# Two electrons in a quantum dot: how correlation responds to gates, screening and field

## The question

A model semiconductor dot holds two electrons in a planar parabolic well. Its assumed parameters are an effective mass $m$ of 0.07 free-electron masses, a relative permittivity $\varepsilon_r$ of 12 and a confinement energy $\hbar\omega$ of 3 meV. The orbital basis is one $s$ and two $p$ orbitals, $p_\pm$, and the state is the lowest singlet of even parity and zero angular momentum. What happens to its $s^2\to p^2$ amplitude and correlation energy if one condition changes?

1. The confinement energy rises to 6 meV.
2. The relative permittivity rises to 18.
3. A perpendicular magnetic field of 2 T is applied.
4. A gate potential proportional to $x^2-y^2$ splits $p_x$ and $p_y$ by 1 meV.

## The equations

Indices $i,j,k,l$ are occupied and $a,b,c,d$ empty spin orbitals. Repeated indices on the right are summed when absent on the left. Further, $\langle pq||rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, where electron 1 occupies $p$ and $r$, and $P(ij)X_{ij}=X_{ij}-X_{ji}$. The reference has coefficient 1:

$$\Psi=\Phi_0+\sum c_i^a\Phi_i^a+\tfrac14\sum c_{ij}^{ab}\Phi_{ij}^{ab}.$$

Take canonical Hartree–Fock orbitals with energies $e_p$. Projecting $(H-E_{HF}-E_{corr})\Psi=0$ on $\Phi_0$ gives $E_{corr}=\tfrac14\sum\langle ij||ab\rangle c_{ij}^{ab}$. Projecting on the doubles, with the Slater–Condon rules, gives CID:

$$(e_i+e_j-e_a-e_b+E_{corr})c_{ij}^{ab}=\langle ab||ij\rangle+\tfrac12\langle ab||cd\rangle c_{ij}^{cd}+\tfrac12\langle kl||ij\rangle c_{kl}^{ab}+P(ij)P(ab)\langle kb||cj\rangle c_{ik}^{ac}.$$

CISD adds $P(ij)\langle ab||cj\rangle c_i^c-P(ab)\langle kb||ij\rangle c_k^a$ to the right side, and the singles equation

$$(e_i-e_a+E_{corr})c_i^a=\langle ja||bi\rangle c_j^b+\tfrac12\langle aj||bc\rangle c_{ij}^{bc}-\tfrac12\langle jk||ib\rangle c_{jk}^{ab}.$$

In the dot, each integral that links singles to doubles contains an odd number of $p$ orbitals and vanishes by parity. Hence $c_i^a=0$, and CISD equals CID for this state.

## Reduction to one amplitude

Let $\ell=\sqrt{\hbar/m\omega}$. The orbitals are $s\propto e^{-r^2/2\ell^2}$ and $p_\pm\propto re^{\pm i\phi}e^{-r^2/2\ell^2}$, with one-electron energies $\hbar\omega$ and $2\hbar\omega$. They differ in angular momentum, so the Fock matrix is diagonal in this basis.

A Fourier transform turns each Coulomb integral into

$$\frac{e^2}{4\pi\varepsilon_0\varepsilon_r\ell}\int_0^\infty F(q)\,e^{-q^2/2}\,dq,$$

where $q$ is the wavenumber times $\ell$. With $U=\langle ss|ss\rangle=\sqrt{\pi/2}\;e^2/(4\pi\varepsilon_0\varepsilon_r\ell)$:

| Integral | $F(q)$ | Value |
|---|---|---|
| $\langle ss\vert ss\rangle$ | $1$ | $U$ |
| $J=\langle sp_\pm\vert sp_\pm\rangle$ | $1-q^2/4$ | $3U/4$ |
| $K=\langle p_+p_-\vert ss\rangle=\langle sp_\pm\vert p_\pm s\rangle$ | $q^2/4$ | $U/4$ |
| $\langle p_+p_-\vert p_+p_-\rangle$ | $(1-q^2/4)^2$ | $11U/16$ |
| $\langle p_+p_-\vert p_-p_+\rangle$ | $q^4/16$ | $3U/16$ |

The singlet has equal amplitudes $c$ for $p_+{\uparrow}\,p_-{\downarrow}$ and $p_-{\uparrow}\,p_+{\downarrow}$. The terms of CID become:

- **Orbital energies:** $e_s=\hbar\omega+U$ and $e_p=2\hbar\omega+2J-K$, so $2(e_p-e_s)=2\hbar\omega+U/2$.
- **Empty-orbital pair term:** $(11/16+3/16)Uc=7Uc/8$.
- **Occupied-orbital pair term:** $Uc$.
- **Mixed term:** the unpermuted and doubly permuted parts give $(K-J)c$ each, the singly permuted parts $-Jc$ each. The total is $-5Uc/2$.

Collecting them,

$$(E_{corr}-D)\,c=K,\qquad D=2\hbar\omega-\frac U8,\qquad E_{corr}=2Kc.$$

With $\lambda=U/\hbar\omega$, the lower root is

$$c=-\frac{\lambda}{4f},\qquad E_{corr}=-\frac{U^2}{8\hbar\omega f},\qquad f(\lambda)=1-\frac{\lambda}{16}+\sqrt{\Big(1-\frac{\lambda}{16}\Big)^2+\frac{\lambda^2}{8}}.$$

At the start $U$ is 7.90 meV and $\lambda$ is 2.63. This gives $c$ = −0.315 and $E_{corr}$ = −1.25 meV.

## Predict first

Two properties of the result do the work.

**The amplitude follows $\lambda$.** Put $y=1/\lambda-1/16$. Then $f/\lambda=y+\sqrt{y^2+1/8}$, which increases with $y$. A smaller $\lambda$ therefore means a smaller $|c|$.

**The function $f$ has one minimum.** It is convex, and $f'=0$ gives $\lambda=32/33$ with $f=64/33$. Above that point $f$ rises with $\lambda$.

**1. Stiffer confinement.** The $s$–$p$ spacing grows, which suggests less correlation. But $U\propto\sqrt\omega$, so $U^2/\hbar\omega$ stays fixed and $\lambda$ falls as $1/\sqrt\omega$. The amplitude shrinks. Both values of $\lambda$ exceed $32/33$, so $f$ falls and $|E_{corr}|$ *rises*. The minimum of $f$ caps it at $33U^2/(512\hbar\omega)$, or 1.34 meV. No confinement energy can raise it by more than 7.56 percent.

**2. Stronger screening.** $U$ falls to $2/3$ of its value at fixed $\omega$, and $|c|$ falls too. Since $|E_{corr}|=U|c|/2$, it drops below $2/3$ of its start value. The factor $U^2$ alone would give $4/9$, and the smaller $f$ lifts the result above that. The ratio lies between $4/9$ and $2/3$.

**3. Magnetic field.** With $\omega_c=eB/m$, the field replaces $\omega$ by $\Omega=\sqrt{\omega^2+\omega_c^2/4}$ and shifts $p_+$ and $p_-$ by opposite amounts $\hbar\omega_c/2$. Each double excitation fills one of each, so the shifts cancel. Spin shifts cancel as well, because each determinant has one electron of either spin. What remains is case 1 with confinement energy $\hbar\Omega$ = 3.43 meV: smaller $|c|$, larger $|E_{corr}|$, the same cap.

**4. Split $p$ levels.** Let $p_x$ and $p_y$ shift by $\pm\delta/2$. Exchanging $x$ and $y$ reverses $\delta$, so $E_{corr}$ is even in $\delta$. The splitting couples $(p_x^2+p_y^2)/\sqrt2$ to $(p_x^2-p_y^2)/\sqrt2$ with strength $\delta$. The second configuration lies at $D'=2\hbar\omega-5U/16$ above $s^2$. The weight of $p^2$ in the starting state is $w=2c^2/(1+2c^2)$, so second-order perturbation theory gives

$$\Delta E_{corr}=-\frac{w\,\delta^2}{D'-E_{corr}}.$$

This is −0.0347 meV: $|E_{corr}|$ rises for either sign of $\delta$.

## Then calculate

Cases 1 to 3 use the closed formula with the new $U$ and $\omega$. Case 4 uses the lowest eigenvalue of

$$\begin{pmatrix}0&\sqrt2K&0\\ \sqrt2K&D&\delta\\ 0&\delta&D'\end{pmatrix}.$$

| Case | $\lambda$ | $c$ | $E_{corr}$ (meV) | Change in magnitude (%) |
|---|---|---|---|---|
| Start | 2.63 | −0.315 | −1.25 | 0 |
| 1. Confinement | 1.86 | −0.234 | −1.31 | 5.07 |
| 2. Screening | 1.75 | −0.222 | −0.584 | −53.1 |
| 3. Magnetic field | 2.46 | −0.299 | −1.26 | 1.26 |
| 4. Splitting | 2.63 | −0.257 for $p_x^2$, −0.392 for $p_y^2$ | −1.28 | 2.83 |

All four signs agree with the predictions. In case 2 the energy ratio is 0.469, inside its bracket. In case 4 the lower level $p_y$ gains amplitude and $p_x$ loses it.

Cases 1 and 3 show that amplitude and energy can move in opposite directions: $|c|$ measures coupling against spacing, while $E_{corr}$ multiplies $c$ by a coupling that has itself grown.

Case 1, stiffer confinement, is extended here to a range of $\hbar\omega$, with $m$ fixed at 0.07 free-electron masses and $\varepsilon_r$ at 12; both magnitudes are divided by their start values at 3 meV. The amplitude falls throughout, while $|E_{corr}|$ rises until it touches its cap at 22.1 meV and then declines slowly.

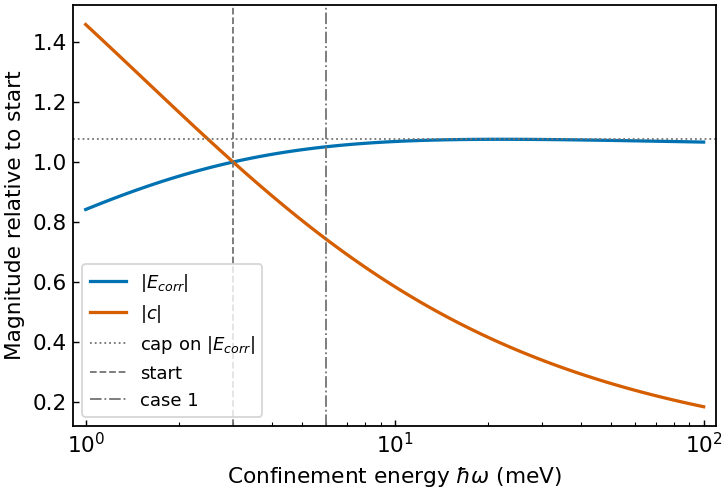

